\section*{Linear pressure law for mechanically activated contacts}

\subsection*{1. Premises and conventions}

A flat rectangular plate of length $L$ along the sliding direction is held parallel to the mean plane of a rough pad. The pad moves past it at constant speed $V$. Pressure $P$ is total normal load divided by nominal plate area, and compression is positive. The rate $\dot h$ is the removed volume per time, divided by the same area.

\begin{itemize}
\item \emph{Heights.} Summit heights $z$ are measured from the pad's mean plane. Per nominal area, $N_0$ summits lie above a level $z_0$, and their heights have the exponential density
\begin{equation}
\phi(z)=\frac{1}{s}\,e^{-(z-z_0)/s},\qquad z\ge z_0 .
\label{height}
\end{equation}
Heights are independent of position. The number of summits is large, so sums are replaced by their means.
\item \emph{Gap.} The plate face lies at height $d\ge z_0$, the same everywhere under the plate. A summit with $z>d$ is compressed by $\delta=z-d$. A summit with $z\le d$ carries no load and removes nothing.
\item \emph{Independence.} Load and removal at one asperity depend on its own compression and history, not on its neighbours.
\item \emph{History.} Each asperity enters relaxed at the leading edge, is compressed at once by $\delta$, and keeps this compression until it leaves. At age $t$ after entry its load is $f(\delta,t)$ and its volume removal rate is $g(\delta,t)$. All asperities share these two functions, which may depend on $V$ but not on $P$ or $d$ separately.
\end{itemize}

\subsection*{2. From history to functions of compression}

An asperity at distance $x$ from the leading edge has age $t=x/V$. Asperities are spread uniformly over $0<x<L$, so ages are spread uniformly over $0<t<T$, with $T=L/V$. The mean load and removal rate at given compression are
\begin{equation}
\bar f(\delta)=\frac1T\int_0^T f(\delta,t)\,dt,\qquad
\bar g(\delta)=\frac1T\int_0^T g(\delta,t)\,dt .
\label{age}
\end{equation}
At fixed $V$ the transit time $T$ is fixed. Viscoelastic memory has thereby been absorbed into two functions of $\delta$ alone.

\subsection*{3. Sum over heights}

Define the average of a function $q(\delta)$ with exponential weight,
\begin{equation}
\langle q\rangle=\frac1s\int_0^\infty e^{-\delta/s}\,q(\delta)\,d\delta .
\label{average}
\end{equation}
The functions $f$ and $g$ must be absolutely integrable over compression and age with this weight, and $\langle\bar f\rangle$ must be positive. Otherwise their form is free.

The load per nominal area is
\begin{equation}
P=N_0\int_d^\infty \frac{1}{s}\,e^{-(z-z_0)/s}\,\bar f(z-d)\,dz .
\end{equation}
Substitute $z=d+\delta$. The exponential factorises:
\begin{equation}
P=N_0e^{-(d-z_0)/s}\;\frac1s\int_0^\infty e^{-\delta/s}\bar f(\delta)\,d\delta
=n\,\langle\bar f\rangle,\qquad n=N_0e^{-(d-z_0)/s}.
\label{load}
\end{equation}
Setting $q=1$ in the same calculation shows that $n$ is the number of contacts per nominal area. The identical substitution for removal gives
\begin{equation}
\dot h=n\,\langle\bar g\rangle .
\label{removal}
\end{equation}
The gap enters both results through $n$ alone. Dividing \eqref{removal} by \eqref{load} eliminates it:
\begin{equation}
\boxed{\;\dot h=K(V)\,P,\qquad
K(V)=\frac{\langle\bar g\rangle}{\langle\bar f\rangle}\;}
\label{law}
\end{equation}

The gap belonging to a prescribed pressure follows from \eqref{load}:
\begin{equation}
d-z_0=s\ln\frac{N_0\langle\bar f\rangle}{P}.
\label{gap}
\end{equation}
The premise $d\ge z_0$ therefore requires $0<P\le N_0\langle\bar f\rangle$.

The mechanism is visible in the distribution of compressions. Among touching asperities the density of $\delta$ is
\begin{equation}
\frac{N_0\,\phi(d+\delta)}{n}=\frac1s\,e^{-\delta/s},
\end{equation}
which does not contain $P$. More pressure brings more contacts, with the same distribution of compressions and hence of local stresses. Doubling $P$ lowers the gap by $s\ln2$ and doubles $n$.

\subsection*{4. What integrability demands}

Let $\bar g=g_0e^{\kappa\delta}$ with constants $g_0,\kappa>0$. Then
\begin{equation}
\langle\bar g\rangle=\frac{g_0}{s}\int_0^\infty e^{-(1/s-\kappa)\delta}\,d\delta
=\frac{g_0}{1-\kappa s},\qquad \kappa s<1 .
\end{equation}
For $\kappa s\ge1$ the integral diverges and \eqref{law} has no finite coefficient. A rate exponential in compression thus needs $\kappa s<1$. The next section treats a rate exponential in Hertzian stress, for which the integral converges at every strength of activation.

\subsection*{5. Viscoelastic asperity with stress-activated removal}

Take parabolic tips of radius $R$ on a rigid plate, small slopes, and no effect of friction on the normal stress. The pad is linearly viscoelastic with constant Poisson ratio $\nu$ and relaxation modulus $E(t)$. Put $E^*(t)=E(t)/(1-\nu^2)$ and use one relaxation time $\tau$:
\begin{equation}
E^*(t)=E_\infty+(E_0-E_\infty)e^{-t/\tau}.
\label{modulus}
\end{equation}

\emph{Stress.} After a step compression the elastic displacement field can stay fixed while every stress component scales with $E^*(t)$. Equilibrium and the traction-free surface condition are linear and homogeneous in stress, so they remain satisfied. Hertz's solution then holds with $E^*(t)$ in place of the elastic modulus. With contact radius $a$ and radial coordinate $r$,
\begin{equation}
a^2=R\delta,\qquad
p(r,t)=\frac{2E^*(t)}{\pi}\sqrt{\frac{\delta}{R}}\;u,\qquad
u=\sqrt{1-r^2/a^2}.
\label{hertz}
\end{equation}

\emph{Load.} Since $2\pi r\,dr=-2\pi a^2u\,du$,
\begin{equation}
f(\delta,t)=2\pi R\delta\int_0^1 p\,u\,du
=\frac43E^*(t)\sqrt R\,\delta^{3/2}.
\label{single}
\end{equation}
With $\int_0^\infty x^{3/2}e^{-x}dx=3\sqrt\pi/4$, averaging over heights and ages gives
\begin{equation}
\langle\bar f\rangle=\sqrt{\pi R}\;s^{3/2}\bar E,\qquad
\bar E=E_\infty+(E_0-E_\infty)\frac{\tau}{T}\left(1-e^{-T/\tau}\right).
\label{meanload}
\end{equation}

\emph{Removal.} At fixed speed and uniform temperature $\Theta$, let the surface under a contact recede at the local speed
\begin{equation}
v(p)=v_0\exp\!\left(\frac{\Omega p}{k_B\Theta}\right),
\label{activation}
\end{equation}
where $\Omega$ is an activation volume and $v_0$ the speed at zero stress. Define
\begin{equation}
c(t)=\frac{2\Omega E^*(t)}{\pi k_B\Theta}\sqrt{\frac sR}.
\label{strength}
\end{equation}
With $x=\delta/s$ the exponent in \eqref{activation} is $c\,u\sqrt x$. Integration over the contact gives
\begin{equation}
g=2\pi R\delta\,v_0\int_0^1u\,e^{cu\sqrt x}\,du
=2\pi R\delta\,v_0\,\frac{(b-1)e^b+1}{b^2},\qquad b=c\sqrt x .
\label{local}
\end{equation}

Now average over heights at fixed age. In the first form of \eqref{local} set $y=u^2x$, so that $2xu\,du=dy$:
\begin{equation}
\langle g\rangle=\pi Rs\,v_0\int_0^\infty dx\,e^{-x}\int_0^x dy\,e^{c\sqrt y}.
\end{equation}
The integrand is positive, so the order may be exchanged. The integral over $x$ from $y$ to infinity gives $e^{-y}$, hence
\begin{equation}
\langle g\rangle=\pi Rs\,v_0\,\Phi(c),\qquad
\Phi(c)=\int_0^\infty e^{-y+c\sqrt y}\,dy .
\end{equation}
Put $y=m^2$, integrate by parts, and complete the square:
\begin{align}
\Phi(c)&=\int_0^\infty 2m\,e^{-m^2+cm}\,dm
=1+c\int_0^\infty e^{-m^2+cm}\,dm\nonumber\\
&=1+\frac{\sqrt\pi}{2}\,c\,e^{c^2/4}\left[1+\operatorname{erf}\!\left(\frac c2\right)\right].
\label{phi}
\end{align}
This is finite for every finite $c$. The age average
\begin{equation}
\bar\Phi=\frac1T\int_0^T\Phi\bigl(c(t)\bigr)\,dt
\label{phibar}
\end{equation}
is finite too, because $c(t)$ is bounded. Equations \eqref{law} and \eqref{meanload} now give
\begin{equation}
\dot h=KP,\qquad
K=\sqrt{\frac{\pi R}{s}}\;\frac{v_0\bar\Phi}{\bar E}.
\label{final}
\end{equation}
For $\Omega=0$, $\bar\Phi=1$. Stress activation multiplies the coefficient by $\bar\Phi$ and leaves the power of $P$ equal to one.

\subsection*{6. Illustration: polyurethane-type asperities on sapphire}

A model pad slides at 1\,m/s under a c-plane sapphire plate of length 50\,mm at 300\,K. The transit time is $T=$ 50\,ms.

Assumed pad parameters are $R=$ 50\,$\mu$m, $s=$ 1\,$\mu$m, $N_0=$ 200\,mm$^{-2}$, $E_0=$ 100\,MPa, $E_\infty=$ 40\,MPa and $\tau=$ 10\,ms. The activation volume is assumed to be $\Omega=$ 1\,nm$^3$.

The zero-stress speed is written $v_0=\omega c_L$, with an assumed frequency $\omega=$ 3\,s$^{-1}$ at this sliding speed. The lattice constant is $c_L=$ 12.991\,\AA\ (compiled value, Lallet 2009). Hence $v_0=$ 3.90\,nm/s.

\emph{One asperity.} At entry, \eqref{strength} gives $c(0)=$ 2.17. Raising the compression from $s$ to $2s$ multiplies the load by 2.83 and, by \eqref{local}, the removal rate by 4.05. Removal at one asperity therefore grows faster than its load in this step.

\emph{All asperities.} Equations \eqref{meanload} and \eqref{phibar} give $\bar E=$ 51.9\,MPa, $\langle\bar f\rangle=$ 0.651\,mN and $\bar\Phi=$ 3.55. The coefficient is $K=$ 0.00334\,nm\,s$^{-1}$\,kPa$^{-1}$. Two pressures yield:

\begin{center}
\begin{tabular}{cccc}
$P$ (kPa) & $n$ (mm$^{-2}$) & $d-z_0$ ($\mu$m) & $\dot h$ (nm/s)\\
\hline
20 & 30.7 & 1.87 & 0.0668\\
40 & 61.5 & 1.18 & 0.134
\end{tabular}
\end{center}

Both gaps are positive, so both states lie in the exponential tail. Doubling the pressure doubles the number of contacts and the removal rate of this model, although its local reaction is exponential in stress.

How does removal respond to a higher load, at one asperity and under the whole plate? The plot shows both as multiples of their starting values, for an asperity at entry with $c(0)=$ 2.17, initially compressed by $s$, and for the plate at fixed speed, initially at $P=$ 20\,kPa. Removal at the single asperity rises faster than its load, while removal under the plate follows the load in a straight line.

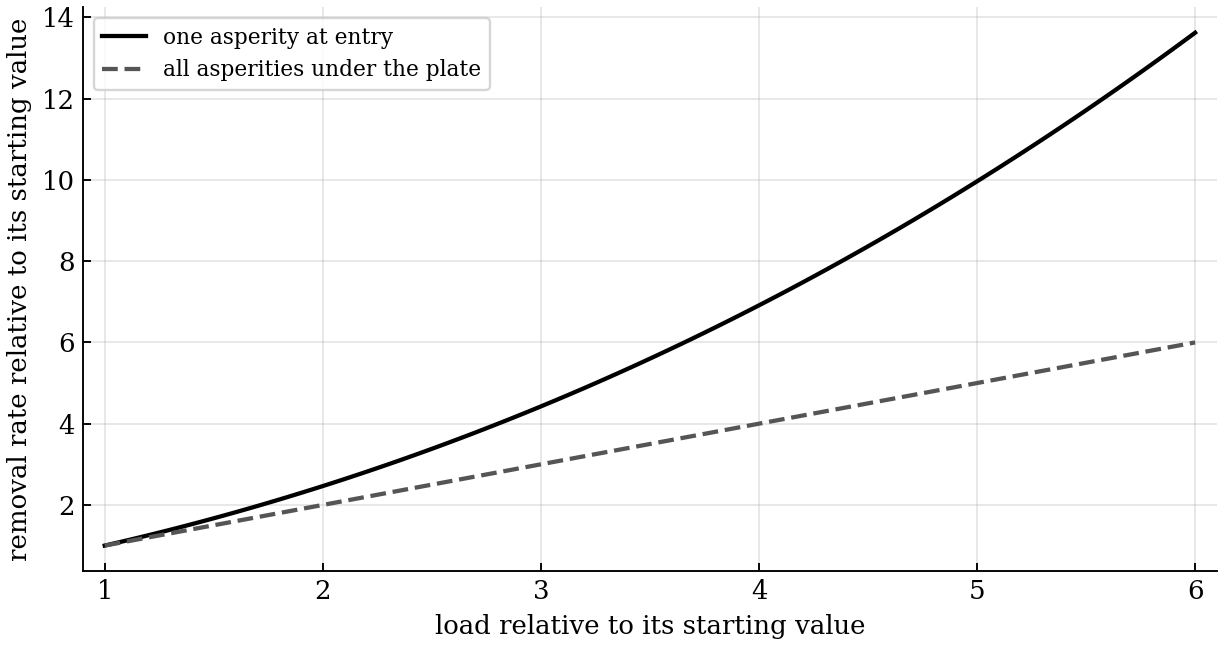

